## How much undercut keeps a lift-off deposit off the resist sidewall?

I want to deposit chromium through an opening in a two-layer resist. The top layer overhangs a cavity of height $h=$ 1 µm, and the source is wide. My assumed dimensions are:

- source disk radius $a=$ 60 mm
- vertical distance from source to overhang $H=$ 400 mm
- lateral offset of the outer opening edge from the source axis $X=$ 40 mm
- opening width $w=$ 2 µm

How large must the undercut be, how does it scale, and which dimension controls it?

---

## Answer

The outward side needs

$$u>u_c=\frac{h\,(X+a)}{H},$$

which is 0.250 µm for your dimensions. The source radius contributes more to it than the offset does.

### Premises and derivation

Atoms travel in straight lines and stick where they first land. The overhang has zero thickness, the deposit is too thin to alter the geometry, and the sidewall is vertical. The source disk is horizontal. The opening is a long slot with straight edges.

Let $x$ run perpendicular to the slot edges, with $x=0$ on the source axis and outward positive. The opening spans $X-w<x<X$, with $X\ge 0$. Undercut $u$ is the horizontal distance from an opening edge back to the sidewall behind it.

An atom leaves the source at $x=s$, with $-a\le s\le a$, and crosses the overhang plane at $x=p$. At depth $z$ below that plane it lies behind the outer edge by

$$(p-X)+(p-s)\frac{z}{H}.$$

This grows with $p$ and falls with $s$. The extreme ray therefore has $p=X$ and $s=-a$: it starts at the far rim of the source and grazes the outer edge. Its reach is $z(X+a)/H$, which is largest at the substrate, $z=h$. That gives $u_c$. At $u=u_c$ the ray touches the foot of the sidewall, so the inequality is strict.

### Dimensional analysis

Five lengths and one dimension would leave four dimensionless groups. Straight lines stay straight when horizontal and vertical lengths are stretched by different factors, so the two kinds of length count as separate dimensions. Three groups remain:

$$\frac{u_c}{a}=\Phi\!\left(\frac{X}{a},\frac{h}{H}\right).$$

Below the edge the extreme ray is straight, so $u_c\propto h$ at fixed $H$, and

$$u_c=\frac{ha}{H}\,g\!\left(\frac{X}{a}\right).$$

The extreme ray supplies $g(\xi)=1+\xi$.

### Source radius against offset

**Wide source, $X\ll a$:**
$$u_c=\frac{ha}{H}\left(1+\frac{X}{a}\right).$$

**Distant edge, $X\gg a$:**
$$u_c=\frac{hX}{H}\left(1+\frac{a}{X}\right).$$

Both series end after the first correction. The crossover is at $X=a$, where each leading term supplies half of $u_c$. The local scaling exponents are

$$\frac{\partial\ln u_c}{\partial\ln a}=\frac{a}{a+X},\qquad \frac{\partial\ln u_c}{\partial\ln X}=\frac{X}{a+X}.$$

Here they are 0.600 and 0.400, so you are on the wide-source side. Moving the edge onto the axis would still leave a requirement of 0.150 µm.

### Source distance: steep and grazing rays

The extreme ray makes an angle $\theta$ with the vertical, where $\tan\theta=(X+a)/H$. For $H\gg X+a$,

$$u_c=h\tan\theta=h\theta\left(1+\frac{\theta^2}{3}+\dots\right).$$

For $H\ll X+a$, use the elevation $\varphi=\pi/2-\theta$:

$$u_c=\frac{h}{\tan\varphi}=\frac{h}{\varphi}\left(1-\frac{\varphi^2}{3}+\dots\right).$$

The crossover is at $H=X+a$, where $\theta=45^\circ$ and $u_c=h$. Your angle is 14.0°. The leading term gives 0.2450 µm, and the first correction raises it to 0.2499 µm.

### Cavity height at fixed source–substrate distance

If $D=H+h$ is held fixed instead of $H$, raising the overhang also brings it closer to the source:

$$u_c=\frac{h(X+a)}{D-h}=\frac{h(X+a)}{D}\left(1+\frac{h}{D}+\dots\right)\qquad(h\ll D).$$

In the opposite limit, $H\ll D$,

$$u_c=\frac{D(X+a)}{H}\left(1-\frac{H}{D}\right).$$

At $h=H$ the undercut equals $X+a$, twice the leading small-$h$ term. In your geometry $h/D$ is 2.50 × 10⁻⁶, so measuring the source distance to the substrate instead of the overhang changes $u_c$ by that fraction.

### The inward side

Reflecting the geometry gives the threshold at the inner edge, $x=X-w$:

$$u_{\rm in}=\frac{h}{H}\max(0,\;a-X+w).$$

For $w\ll a-X$ this is $h(a-X)/H$ times $1+w/(a-X)$. The crossover is at $X-w=a$: beyond it, no ray passes behind the inner edge. Before it, the two thresholds add up to

$$u_c+u_{\rm in}=\frac{h(2a+w)}{H},$$

which does not depend on $X$. An offset shifts the requirement from one side to the other. Your inner edge needs more than 0.0500 µm, against 0.250 µm at the outer edge.

The plot below shows both thresholds against the offset $X$, with $h=$ 1 µm, $H=$ 400 mm, $a=$ 60 mm and $w=$ 2 µm held fixed. They start almost equal on the source axis; as $X$ grows, the outer one rises as fast as the inner one falls. The inner threshold reaches zero practically at $X=a$, while the outer one keeps rising.

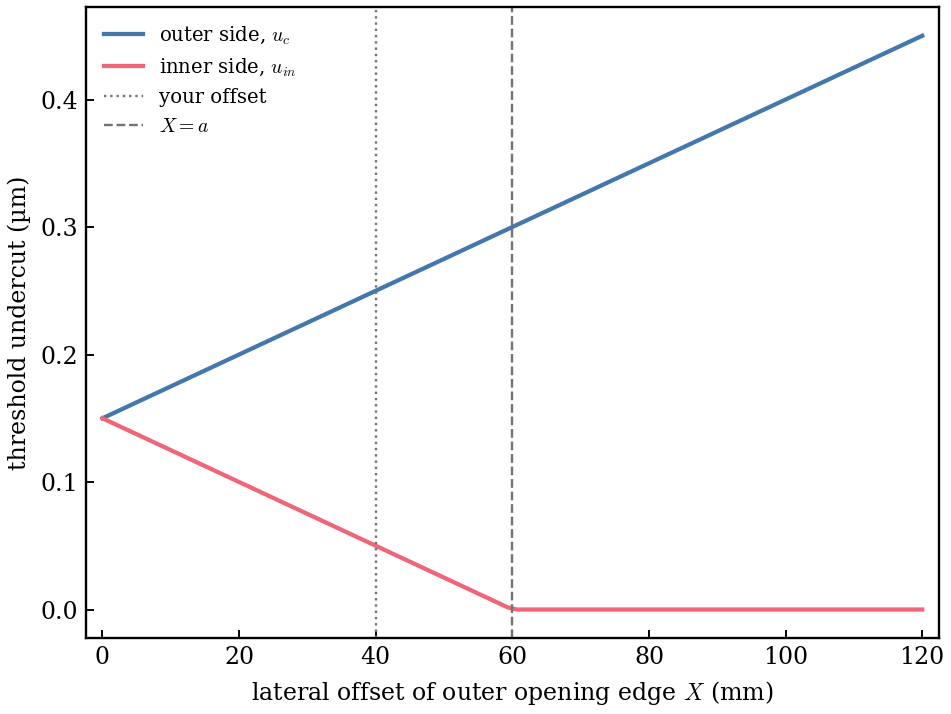

### If the undercut falls slightly short

For $0<u<u_c$ the extreme ray meets the sidewall at depth $uH/(X+a)$. The exposed strip at the bottom has height

$$h\left(1-\frac{u}{u_c}\right).$$

The foot of the sidewall sees the source points with $s\le X-uH/h$. If $w\ge u_c$, the inner edge blocks none of them. They form a circular segment of depth $qa$, where

$$q=\frac{H(u_c-u)}{ha}.$$

For $q\le 2$, the visible fraction of the disk area is

$$F=\frac{1}{\pi}\left[\arccos(1-q)-(1-q)\sqrt{2q-q^2}\right].$$

Since $dF/dq=(2/\pi)\sqrt{2q-q^2}$, expanding the root and integrating gives, for small $q$,

$$F=\frac{4\sqrt2}{3\pi}\,q^{3/2}\left(1-\frac{3q}{20}+\dots\right).$$

The exposed height thus starts linearly in the shortfall, while the visible source area starts as its $3/2$ power. Half the disk is visible at $q=1$, where $u=hX/H$.

Suppose the outer undercut is 10 % below threshold. Then $q=$ 0.167, the exposed strip is 0.100 µm high, and its foot sees 3.98 % of the source area. The two-term expansion gives 3.98 %.

### Result for your chromium layer

Make the outer undercut larger than 0.250 µm and the inner one larger than 0.0500 µm. A cavity with equal undercuts on both sides must meet the outer value. Under the stated premises no material property of chromium enters: these numbers follow from the assumed dimensions and the cavity height.